Dear colleague,

Lyman (B–X) and Werner (C–X) lines of H₂, taken together, separate a change of $\mu=m_p/m_e$ from an offset and a tilt of your wavelength scale.

**Sensitivities.** Define $K$ by $\delta E/E=-K\,\delta\mu/\mu$, to first order, with energies in hartrees. Born–Oppenheimer potentials are independent of $\mu$, and the reduced mass is proportional to it. Electronic, harmonic vibrational and rigid-rotor energies therefore scale as $\mu^0$, $\mu^{-1/2}$ and $\mu^{-1}$, giving $K=0$, $1/2$ and $1$. Differentiating a difference of two energies gives

$$K=\frac{K_1E_1-K_2E_2}{E_1-E_2}.$$

Take term values $T_e+\omega_e(v+\tfrac12)+B_e[J(J+1)-\Lambda^2]$. I assume round model constants $(T_e,\omega_e,B_e)$, in cm⁻¹, of (92000, 1300, 20) for B ($\Lambda=0$) and (100000, 2400, 30) for C ($\Lambda=1$); X has $T_e=\Lambda=0$ and an assumed $\omega_X=$ 4400 cm⁻¹.

An R(0) line from the lowest level of X to $(v,J=1)$ has $1/\lambda=T_e+G+Q$, with $G=\omega_e(v+\tfrac12)-\omega_X/2$ and $Q=B_e(2-\Lambda^2)$. Hence

$$K=\lambda\left(\tfrac12G+Q\right)=\tfrac12-\tfrac12(T_e-Q)\lambda .$$

**Data.** The shifts $y=\ln(\lambda_{\rm obs}/\lambda_{\rm lab})$ below are made for this exercise, with independent errors $\sigma=$ 0.05 ppm. The model supplies $\lambda$ and $K$, treated as error-free.

| Line | $\lambda$ (nm) | $K$ | $y$ (ppm) |
|---|---|---|---|
| Lyman 0–0 | 110.51 | -0.0081 | 1.60 |
| Lyman 4–0 | 104.50 | 0.0195 | 2.10 |
| Lyman 8–0 | 99.12 | 0.0443 | 2.68 |
| Werner 0–0 | 100.98 | -0.0047 | 2.02 |
| Werner 2–0 | 96.31 | 0.0186 | 2.44 |

**Inversion.** With bars denoting means, write

$$y_i=a+b\,d_i+xK_i,\qquad d_i=\lambda_i-\bar\lambda,\qquad x=\delta\mu/\mu .$$

Here $a$ absorbs any common shift, including redshift, and $b$ is the tilt. Within one band system $K$ is linear in $\lambda$, so the Lyman lines alone cannot distinguish $x$ from $a$ and $b$.

Using all five lines, define $s=\sum d_iK_i/\sum d_i^2$ and $k_i=K_i-\bar K-sd_i$. Then

$$y_i=(a+x\bar K)+(b+sx)d_i+xk_i .$$

The vectors $(1)$, $(d_i)$ and $(k_i)$ are orthogonal, so least squares reduces to three projections:

$$x=\frac{\sum k_iy_i}{\sum k_i^2},\qquad a=\bar y-x\bar K,\qquad b=\frac{\sum d_iy_i}{\sum d_i^2}-sx .$$

**Errors.** Data errors $\epsilon_i$ move $x$ by $\sum k_i\epsilon_i/\sum k_i^2$. With $\langle\epsilon_i\epsilon_j\rangle=\sigma^2\delta_{ij}$, orthogonality makes the projections uncorrelated, so

$$\sigma_x^2=\frac{\sigma^2}{\sum k_i^2},\qquad \sigma_a^2=\frac{\sigma^2}{5}+\bar K^2\sigma_x^2,\qquad \sigma_b^2=\frac{\sigma^2}{\sum d_i^2}+s^2\sigma_x^2 .$$

Within the model, the data give

- $x=$ (11.7 ± 1.4) ppm,
- $a=$ (2.01 ± 0.03) ppm,
- $b=$ (-0.040 ± 0.006) ppm/nm,

with $\chi^2=$ 1.6 for two degrees of freedom. Forcing $b=0$ would give $x=$ 17.5 ppm. A systematic error $+\sigma$ shared by both Werner lines would move $x$ by -1.3 ppm.

The inversion separates $x$ from $a$ and $b$ by comparing the two band systems, as the plot of the five shifts and the fitted $y=a+bd+xK$ against $\lambda$ shows. Offset and tilt alone would put all five points on one straight line, but with $x=$ 11.7 ppm the Werner line lies below the Lyman line, by 0.48 ppm at $\bar\lambda$. This gap is proportional to $x$ and independent of $a$ and $b$, which is why an error shared by the Werner lines biases $x$.

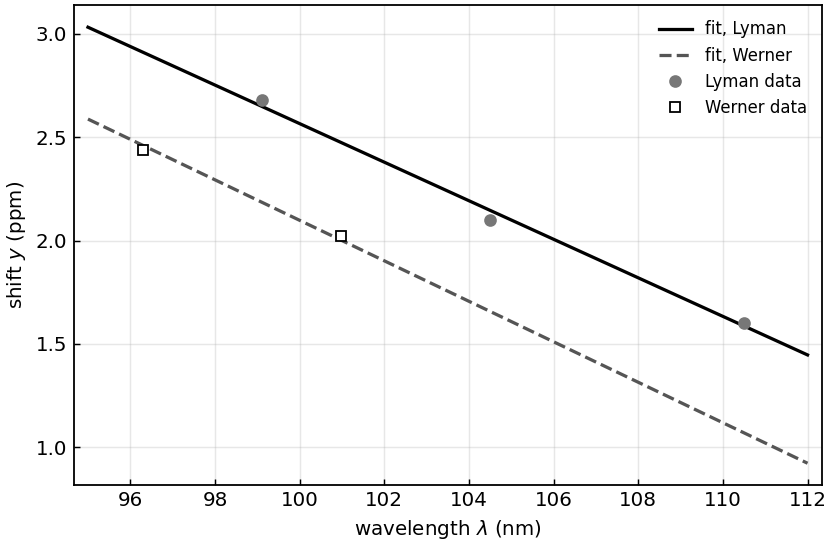

**Tunnelling enhancement.** The inferred $x$ also predicts the shift of an inversion splitting. Take a symmetric, $\mu$-independent double well with mass $M\propto\mu$, well frequency $\omega_0$, level $E=\hbar\omega_0/2$, and barrier $V=U-M\omega_b^2q^2/2$ between the turning points. For $S\gg1$ the WKB splitting is

$$\Delta=\frac{\hbar\omega_0}{\pi}e^{-S},\qquad S=\frac1\hbar\int\sqrt{2M(V-E)}\,dq=\frac{\pi(U-E)}{\hbar\omega_b}.$$

Both frequencies scale as $\mu^{-1/2}$, so $dS/d\ln\mu=S/2+SE/[2(U-E)]$, and for this parabolic barrier

$$K_t=\frac12\left[1+S+\frac{S\hbar\omega_0}{2(U-E)}\right].$$

Assuming $U/\hbar\omega_0=$ 2.5 and $\omega_b/\omega_0=$ 0.5 gives $S=$ 12.6 and $K_t=$ 8.35, which is 190 times the largest tabulated $K$. This model splitting would change by $\delta\Delta/\Delta=-K_tx=$ (-98 ± 12) ppm.

Yours,
your colleague in theory